TWO SITES PER CELL: MARGIN COMMENTS ON THE CLAUSIUS–MOSSOTTI RELATION

The lines commented on

(1) (ε − 1)/(ε + 2) = x, with x = Σᵢ Nᵢαᵢ/(3ε₀); solved for ε, this is ε − 1 = 3x/(1 − x).
(2) P_m = (M/ρ)(ε − 1)/(ε + 2) = N_A α/(3ε₀), independent of density.
(3) R_m = (M/ρ)(n² − 1)/(n² + 2) = N_A α(ω)/(3ε₀), independent of density.

SI units are used. ε is the relative permittivity, n the refractive index, Nᵢ the number of sites of kind i per volume, M the molar mass, ρ the mass density and N_A the Avogadro constant. A site in the field F acquires the dipole p = αF. The polarisability volume is α′ = α/(4πε₀).

The model is an insulating film between metal lines. Sites A occupy the corners and sites B the centres of cubic cells of edge a. Both kinds are isotropic point dipoles without permanent moment, and their polarisabilities do not depend on a. The field lies in the film plane along a cube edge, the z axis. The film extends without limit in its plane and has many atomic planes on either side of the sites considered.

Comment 1, on "the field at a site"

Two fields must be kept apart. E is the macroscopic field: external sources plus the whole polarised sample, treated as a continuum. F is the field at a site from everything except that site's own dipole.

To get from E to F, draw a sphere of radius R ≫ a around the site and remove the continuum inside it. The wall then carries the charge density −P cos θ, where θ is measured from P. Its field at the centre is

(P/4πε₀) · 2π ∫₀^π cos²θ sin θ dθ = P/(3ε₀).

The matter outside the sphere therefore contributes, together with the external sources, E + P/(3ε₀). Depolarisation by the outer surfaces of the sample is already contained in E and must not be added again.

Outside the sphere the real dipoles may replace the continuum. About (R/a)² cells are cut by the wall, and each changes the field by an amount at most of order Pa³/(ε₀R³), together at most of order (P/ε₀)(a/R). The uncut cells add a change at most of order (P/ε₀)(a/R)². Both vanish as R/a grows.

Comment 2, on "the dipoles inside the sphere cancel"

The sum to be shown zero is Σ (3z² − r²)/r⁵, taken over the sites of one kind inside the sphere. Rotations of the cube about the central site map the A sites onto A sites and the B sites onto B sites, whichever kind sits at the centre. They interchange the three coordinates, so Σ z²/r⁵ = ⅓ Σ 1/r³, and the sum vanishes. Mirror planes remove the field components perpendicular to z.

The nearest shells show how this works. Of six neighbours at distance a, two lie on the z axis and contribute +2 each, in units of 1/a³, while four contribute −1 each. The eight neighbours at the corners of a cube have 3z² = r², so each contributes zero by itself.

Since the two kinds cancel separately, it does not matter that their dipoles differ. Every site, A or B, feels

F = E + P/(3ε₀).

Comment 3, on "the sphere is a mere construction"

The same field follows without any sphere, by adding the film plane by plane. Let k = √(m² + j²), with integers m (along z) and j labelling the Fourier components of a square lattice of dipoles p. At height d above such a plane, the component (m, j) contributes to the field along z, in units of p/(4πε₀a³),

−4π² (m²/k) exp(−2πkd/a),

times (−1)^(m+j) if the field point lies above the middle of a square. The component m = j = 0 contributes nothing, because a uniform in-plane polarisation has no charge.

Within its own plane a site receives ½ Σ (m² + j²)^(−3/2) = 2ζ(3/2)β(3/2), where the origin is left out of the sum and β(3/2) = 1 − 3^(−3/2) + 5^(−3/2) − … Adding the planes on both sides as geometric series gives

like sites: S₁ = 2ζ(3/2)β(3/2) − 16π² Σ m²/[k(exp(2πk) − 1)],
unlike sites: S₂ = −8π² Σ (−1)^(m+j) m²/[k sinh(πk)],

with m = 1, 2, … and j running over all integers. Numerically S₁ = 4.18879 and S₂ = 4.18879, against 4π/3 = 4.18879. Tangential E is continuous across the film faces, so here E equals the applied field, and the dipoles add (4π/3)(p_A + p_B)/(4πε₀a³) = P/(3ε₀), as in comment 2.

Comment 4, on "hence"

The word covers two coupled equations. Write x_A = α_A/(3ε₀a³) and x_B = α_B/(3ε₀a³), and measure the dipoles by q = p/(3ε₀a³E). Then

q_A = x_A(1 + q_A + q_B),
q_B = x_B(1 + q_A + q_B).

Adding them gives q_A + q_B = x/(1 − x) with x = x_A + x_B, and therefore

q_A = x_A/(1 − x), q_B = x_B/(1 − x).

Since P = ε₀(ε − 1)E, it follows that ε − 1 = 3(q_A + q_B) = 3x/(1 − x). Then ε + 2 = 3/(1 − x), and the quotient of the two is x. This is line (1) with N_A-sites = N_B-sites = 1/a³. The premise is 0 < x < 1.

Comment 5, on "the sum over i"

Why are there no cross terms α_Aα_B on the right of line (1)? The feedback matrix K, with rows (x_A, x_A) and (x_B, x_B), satisfies K² = xK. Each round of mutual polarisation thus multiplies the dipoles by the same number x, and the rounds add up to 1 + x + x² + … = 1/(1 − x). Cross terms do occur in ε itself. The combination (ε − 1)/(ε + 2) removes them.

For any number of kinds the step is the same. If every site feels F = E + P/(3ε₀), then P = Σ NᵢαᵢF = 3ε₀xF, and eliminating F gives line (1). 

Comment 6, on numbers

Assumed values for the model film are a = 4 Å, α′_A = 1.5 Å³ and α′_B = 3 Å³. They give x_A = 0.0982 and x_B = 0.196, so x = 0.295 and ε = 2.25. Setting F = E would give 1 + 3x = 1.88 instead. The ratio F/E is 1/(1 − x) = 1.42.

Comment 7, on "independent of density"

Multiply line (1) by M/ρ. For one mole of AB pairs M/ρ = N_A a³, while x = (α_A + α_B)/(3ε₀a³). The volume cancels, leaving P_m = N_A(α_A + α_B)/(3ε₀). The independence is thus inherited from the premise that α does not change with a.

M and α must refer to the same counted unit. Here it is the pair; per mole of sites both are halved, and so is P_m. In a mixture with mole fractions cᵢ, M stands for Σ cᵢMᵢ and α for Σ cᵢαᵢ. With polarisability volumes the right side of line (2) reads (4π/3)N_A α′.

As a check, take a second film, expanded equally along all three axes to an assumed a = 4.4 Å, with an assumed pair mass of 60 amu in both films:

first film: ρ = 1.56 g/cm³, ε = 2.25, P_m = 11.4 cm³/mol
second film: ρ = 1.17 g/cm³, ε = 1.85, P_m = 11.4 cm³/mol

The density falls to 0.751 of its first value, but ε − 1 falls further, to 0.681. The slope explains this: ρ dε/dρ = (ε − 1)(ε + 2)/3, which exceeds ε − 1 whenever ε > 1.

Comment 8, on "the same with n²"

The replacement ε → n² needs relative permeability 1, no absorption, and α taken at the frequency of the light. It also needs a wavelength long compared with R, so that the field is uniform over the sphere of comment 1.

Let each site be an undamped oscillator, αᵢ(ω) = αᵢ/(1 − ω²/Ωᵢ²), with assumed resonance energies ħΩ_A = 10 eV and ħΩ_B = 8 eV. At a photon energy of 2 eV the result is

first film: n = 1.54, R_m = 12.0 cm³/mol
second film: n = 1.38, R_m = 12.0 cm³/mol

R_m is the same in both films and larger than P_m, since αᵢ(ω) > αᵢ below both resonances. As ω → 0, R_m becomes P_m, because this model has no polarisation other than that of its oscillators. The wavelength in the first film is 404 nm, more than a hundred times a.

Comment 9, on "α(ω) resonates, so the film does too"

It does, but at another frequency. With E = 0, the free uniform oscillation obeys

ω²p_A = Ω_A²[p_A − x_A(p_A + p_B)],

and likewise for B. Put D_A = Ω_A²(1 − x_A) and D_B = Ω_B²(1 − x_B). The lower of the two solutions is

ω² = ½(D_A + D_B) − ½√[(D_A − D_B)² + 4Ω_A²Ω_B²x_Ax_B].

For the first film ħω = 6.96 eV, below both site resonances. The same frequency solves x(ω) = 1, where ε(ω) from line (1) has a pole.

Multiplied by M/ρ, the condition x(ω) = 1 reads N_A α(ω)/(3ε₀) = M/ρ. The left side does not depend on density and the right side does, so this pole moves: in the second film it lies at 7.27 eV. A density-independent molar refraction therefore goes together with a density-dependent resonance of the film.

The two sides of this condition, N_A α(ω)/(3ε₀) and M/ρ, are compared per mole of pairs as the photon energy varies, with α′_A = 1.5 Å³, α′_B = 3 Å³, ħΩ_A = 10 eV and ħΩ_B = 8 eV held fixed. One rising curve serves both films, but each film has its own horizontal line, at a = 4 Å for the first and 4.4 Å for the second. The crossings are the poles, and the higher line of the expanded film is met at the higher photon energy.

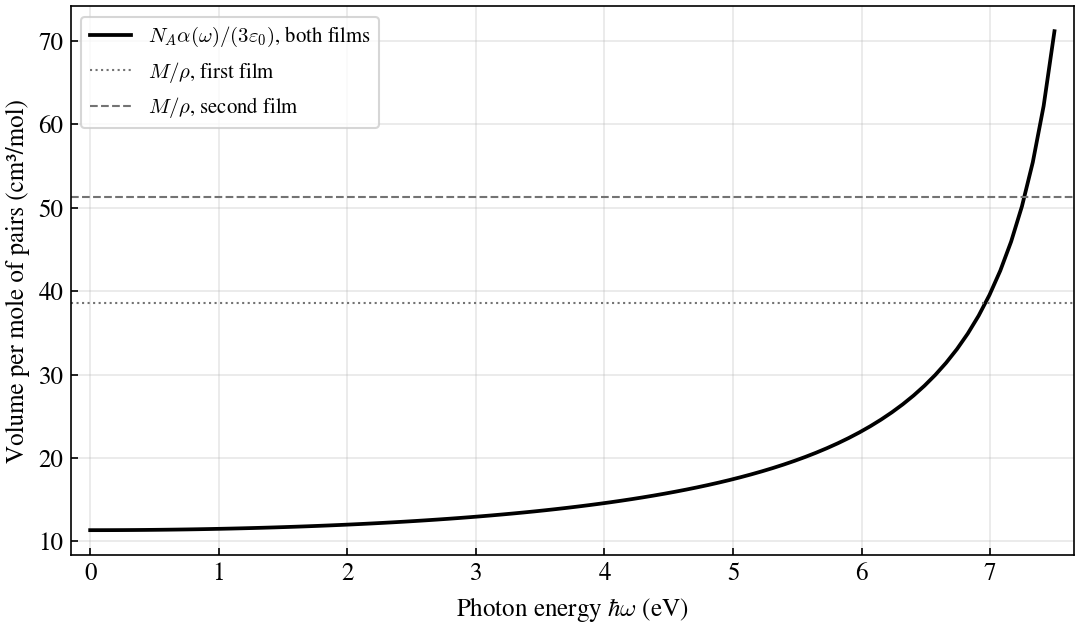

